\section*{Hyperfine depolarisation coefficient for a rotor with two nuclear spins}

\subsection*{Model, conventions and result}

A hydrogen process-gas molecule of the HD kind is modelled as an isolated level $v=1$, $J=2$ with nuclear spins $I_1=1/2$ and $I_2=1$. Both spins couple to the rotation with the same strength $A$:
\begin{equation}
H = hA\,\mathbf J\cdot(\mathbf I_1+\mathbf I_2)+hC\,\mathbf I_1\cdot\mathbf I_2 .
\label{eq:H}
\end{equation}
Angular momenta are in units of $\hbar$, and $d_j=2j+1$ is the number of states of an angular momentum $j$. The total nuclear spin $\mathbf I=\mathbf I_1+\mathbf I_2$ has $I=1/2$ or $3/2$, and $H$ conserves $I$ and $\mathbf F=\mathbf J+\mathbf I$. The energies are
\begin{equation}
E_{F}=\tfrac12 hA\,[F(F+1)-J(J+1)-I(I+1)]+\text{(a constant for each } I).
\label{eq:E}
\end{equation}
Define $\omega_{FF'}=(E_F-E_{F'})/\hbar$ at fixed $I$. The constant, and with it $C$, cancels.

The multipole operators of $J$ are
\begin{equation}
T^K_Q=\sum_{mm'}(-1)^{J-m'}\langle Jm\,J\,{-m'}|KQ\rangle\,|m\rangle\langle m'| ,
\label{eq:T}
\end{equation}
so that $\mathrm{Tr}(T^{K\dagger}_Q T^{K'}_{Q'})=\delta_{KK'}\delta_{QQ'}$ and $T^{K\dagger}_Q=(-1)^Q T^K_{-Q}$. The state multipoles are $\rho_{KQ}=\mathrm{Tr}(T^{K\dagger}_Q\rho_J)$.

At $t=0$ the nuclei are unpolarised and uncorrelated with $J$. The nuclear state is then the identity divided by 6, which is a mixture of the two values of $I$ with weights $d_I/6$. Each $I$ evolves separately:
\begin{equation}
\rho_{KQ}(t)=G_K(t)\,\rho_{KQ}(0),\qquad
G_K(t)=\sum_{I}\frac{d_I}{6}\,G_K^{(I)}(t),
\label{eq:mix}
\end{equation}
\begin{equation}
G_K^{(I)}(t)=\sum_{FF'}\frac{d_Fd_{F'}}{d_I}
\begin{Bmatrix}F&F'&K\\J&J&I\end{Bmatrix}^2\cos\omega_{FF'}t .
\label{eq:G}
\end{equation}
Both routes below prove \eqref{eq:G} at fixed $I$. They start from the map
\begin{equation}
\mathcal E_t(X)=\frac{1}{d_I}\,\mathrm{Tr}_I\!\left[U(X\otimes 1)U^\dagger\right],\qquad U=e^{-\mathrm iHt/\hbar},
\label{eq:map}
\end{equation}
which takes $\rho_J(0)$ to $\rho_J(t)$.

\subsection*{Route A: reduced matrix elements}

\textbf{Symmetry.} $U$ commutes with rotations generated by $\mathbf F$, and the nuclear identity is invariant, so $\mathcal E_t$ commutes with rotations of $J$. The operators on the $J$ space contain no rank $K$ more than once. By Schur's lemma, $\mathcal E_t(T^K_Q)=G_K^{(I)}(t)\,T^K_Q$, with a factor independent of $Q$.

\textbf{Trace.} Multiply by $T^{K\dagger}_Q$, take the trace and insert the states $|FM\rangle$:
\begin{equation}
G_K^{(I)}(t)=\frac{1}{d_I}\sum_{FF'}e^{-\mathrm i\omega_{FF'}t}\sum_{MM'}\left|\langle FM|T^K_Q|F'M'\rangle\right|^2 .
\label{eq:trace}
\end{equation}

\textbf{Sum over projections.} Write the Wigner--Eckart theorem as
\begin{equation}
\langle FM|T^K_Q|F'M'\rangle=(-1)^{F-M}\begin{pmatrix}F&K&F'\\-M&Q&M'\end{pmatrix}\langle F\|T^K\|F'\rangle .
\end{equation}
At fixed $Q$ the squared $3j$ symbols sum to $1/d_K$, so the inner sum in \eqref{eq:trace} is $|\langle F\|T^K\|F'\rangle|^2/d_K$. The same sum within $J$, with $\mathrm{Tr}(T^{K\dagger}_QT^K_Q)=1$, gives $|\langle J\|T^K\|J\rangle|^2=d_K$.

\textbf{Uncoupling.} $T^K$ acts on the first member of the pair $(J,I)$. The reduction formula for such an operator gives
\begin{equation}
|\langle F\|T^K\|F'\rangle|^2=d_Fd_{F'}d_K\begin{Bmatrix}F&F'&K\\J&J&I\end{Bmatrix}^2.
\label{eq:red}
\end{equation}
Insert this in \eqref{eq:trace}. The factors $d_K$ cancel. The coefficients are symmetric in $F$ and $F'$, so the sine terms cancel in pairs and \eqref{eq:G} follows.

\subsection*{Route B: exchange of angular momentum with the nuclei}

This route writes the evolution as operators of rank $k$ acting on $J$ from both sides.

\textbf{Tool.} Let $S^k_q$ be the operators \eqref{eq:T} built for spin $I$, and let $T^k\!\cdot S^k=\sum_q(-1)^qT^k_qS^k_{-q}$. For two spins $j_1,j_2$ coupled to $F$, the matrix element of a scalar product of such normalised tensors is
\begin{equation}
\langle T^k\!\cdot S^k\rangle_F=d_k(-1)^{j_1+j_2+F}\begin{Bmatrix}j_1&j_1&k\\j_2&j_2&F\end{Bmatrix}.
\label{eq:sp}
\end{equation}

\textbf{Projectors.} The projector $P_F$ is a scalar, so $P_F=\sum_k a_{kF}\,T^k\!\cdot S^k$. Since $\mathrm{Tr}[(T^k\!\cdot S^k)(T^{k'}\!\cdot S^{k'})]=d_k\delta_{kk'}$, the trace of $P_F$ with $T^k\!\cdot S^k$ and \eqref{eq:sp} give
\begin{equation}
a_{kF}=(-1)^{J+I+F}d_F\begin{Bmatrix}J&J&k\\I&I&F\end{Bmatrix}.
\label{eq:a}
\end{equation}

\textbf{Nuclear trace.} Put $U=\sum_Fe^{-\mathrm iE_Ft/\hbar}P_F$ into \eqref{eq:map}. Orthonormality of the $S^k_q$ leaves
\begin{equation}
\mathcal E_t(X)=\frac{1}{d_I}\sum_{FF'}e^{-\mathrm i\omega_{FF'}t}\sum_k a_{kF}a_{kF'}\sum_qT^k_q\,X\,T^{k\dagger}_q .
\label{eq:kraus}
\end{equation}

\textbf{Action on a multipole.} Map $|m\rangle\langle m'|$ to the two-spin ket $(-1)^{J-m'}|m\rangle|{-m'}\rangle$. By \eqref{eq:T}, $T^K_Q$ becomes the coupled ket $|(JJ)KQ\rangle$. The commutator with $J_a$ becomes $J_a^{(1)}+J_a^{(2)}$, so multiplication by $J_a$ from the right becomes $-J_a^{(2)}$. Since $T^k_k\propto J_+^k$, and commutators with $J_-$ produce the other components, multiplication by $T^k_q$ from the right becomes $(-1)^kT^k_q$ on the second spin. The sum over $q$ in \eqref{eq:kraus} is therefore $(-1)^k$ times a scalar product, and \eqref{eq:sp} with $j_1=j_2=J$ and $F\to K$ gives
\begin{equation}
\sum_qT^k_qT^K_QT^{k\dagger}_q=(-1)^{2J+k+K}d_k\begin{Bmatrix}J&J&k\\J&J&K\end{Bmatrix}T^K_Q .
\label{eq:sand}
\end{equation}
Each multipole is thus reproduced with a factor that does not depend on $Q$.

\textbf{Sum over $k$.} Combine \eqref{eq:a}, \eqref{eq:kraus} and \eqref{eq:sand}. The coefficient of $d_Fd_{F'}e^{-\mathrm i\omega_{FF'}t}/d_I$ is the left side of the Biedenharn--Elliott identity
\begin{equation}
\sum_k(-1)^{4J+2I+F+F'+K+k}d_k
\begin{Bmatrix}J&J&k\\I&I&F\end{Bmatrix}
\begin{Bmatrix}J&J&k\\I&I&F'\end{Bmatrix}
\begin{Bmatrix}J&J&k\\J&J&K\end{Bmatrix}
=\begin{Bmatrix}F&F'&K\\J&J&I\end{Bmatrix}^2 .
\label{eq:BE}
\end{equation}
Exchange symmetry in $F$ and $F'$ turns the exponential into the cosine, which is \eqref{eq:G}.

\subsection*{Decay, hard core and numbers}

Let molecules leave the level at the rate $1/\tau$, the same for all $F$ and $I$, and let each be recorded when it leaves. The recorded average replaces each cosine by
\begin{equation}
\int_0^\infty\frac{e^{-t/\tau}}{\tau}\cos(\omega t)\,dt=\frac{1}{1+\omega^2\tau^2}.
\label{eq:decay}
\end{equation}
If the levels $E_F$ at fixed $I$ are distinct, the terms with $F\neq F'$ vanish as $\tau\to\infty$. The terms with $F=F'$ remain and form the hard core. For a single nuclear spin with $J=I=3/2$ the hard core of $G_2$ is 0.27.

The recorded average of $G_2$ for the model molecule falls from nearly 1 at short lifetimes to the hard core at long ones, and it falls much further for $I=3/2$ than for $I=1/2$. It is plotted against the product $A\tau$ at fixed $J=2$, for each $I$ and for the weighted sum of both, whose hard core is marked.

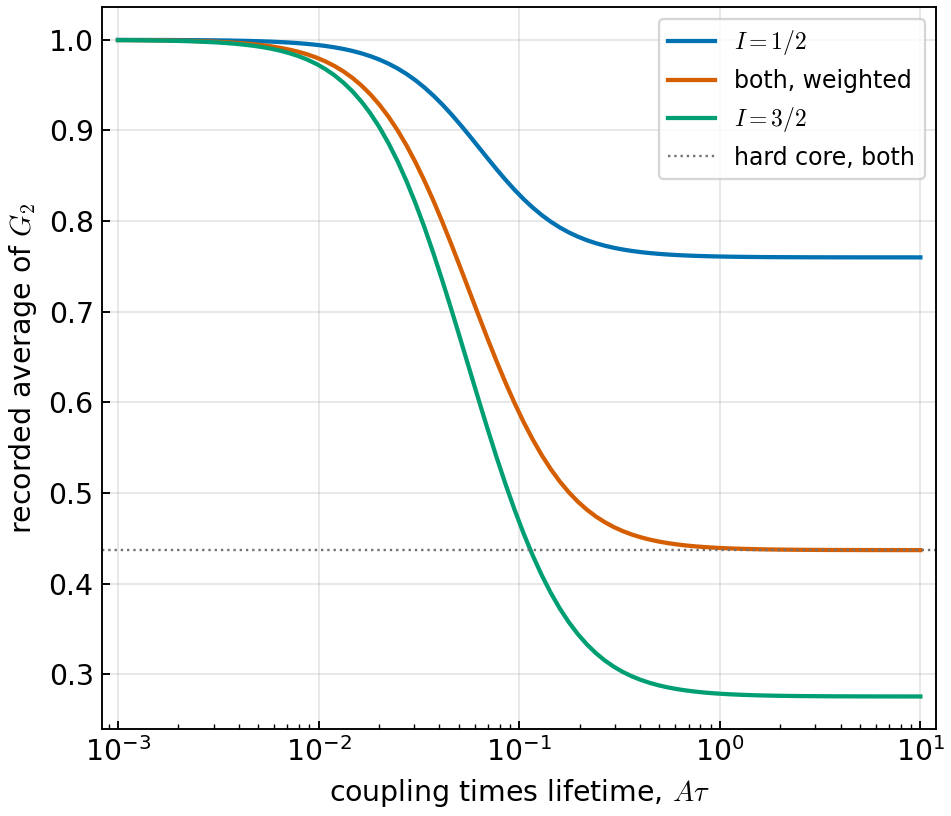

For the model molecule, \eqref{eq:E} gives $E_F-E_{F-1}=hAF$, so the levels are distinct for $A\neq0$. With an assumed coupling $A=1$ MHz and an assumed lifetime $\tau=200$ ns, the alignment ($K=2$) has these coefficients, where $G_2(t)$ is taken at $t=100$ ns without the decay factor:

\begin{center}
\begin{tabular}{lcccc}
Nuclear spin & Weight & $G_2(t)$ & Average with decay & Hard core\\
\hline
$I=1/2$ & 0.333 & 0.760 & 0.782 & 0.760\\
$I=3/2$ & 0.667 & 0.117 & 0.342 & 0.276\\
Both & 1 & 0.331 & 0.489 & 0.437
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\textbf{Both routes} assume an isolated level $J$, a rotationally invariant $H$ (hence no external field), and an initial product of $\rho_J$ with unpolarised nuclei. The form \eqref{eq:G} also needs a conserved $I$. For two different couplings $A_1$ and $A_2$,
\begin{equation}
[\mathbf I_1\cdot\mathbf I_2,\mathbf J\cdot(A_1\mathbf I_1+A_2\mathbf I_2)]=\mathrm i(A_1-A_2)\,\mathbf J\cdot(\mathbf I_1\times\mathbf I_2),
\end{equation}
so $\mathbf I_1\cdot\mathbf I_2$, and with it $I$, is then not conserved.

\textbf{Route A} assumes Schur's lemma, which supplies the independence of $Q$ at the start, the Wigner--Eckart theorem and the reduction formula \eqref{eq:red}. Its steps up to \eqref{eq:red} do not need a conserved $I$. With eigenstates $|nFM\rangle$ of the full $H$, where $n$ counts levels of equal $F$, they give
\begin{equation}
G_K(t)=\frac16\sum_{nF,\,n'F'}\frac{|\langle nF\|T^K\|n'F'\rangle|^2}{d_K}\cos\omega_{nF,n'F'}t ,
\end{equation}
which is the form to use when $A_1\neq A_2$.

\textbf{Route B} assumes the scalar-product formula \eqref{eq:sp} and the Biedenharn--Elliott identity \eqref{eq:BE}. It does not assume beforehand that the multipoles evolve separately, since \eqref{eq:sand} proves it. Its expansion \eqref{eq:a} uses one projector for each $F$, and therefore a fixed $I$.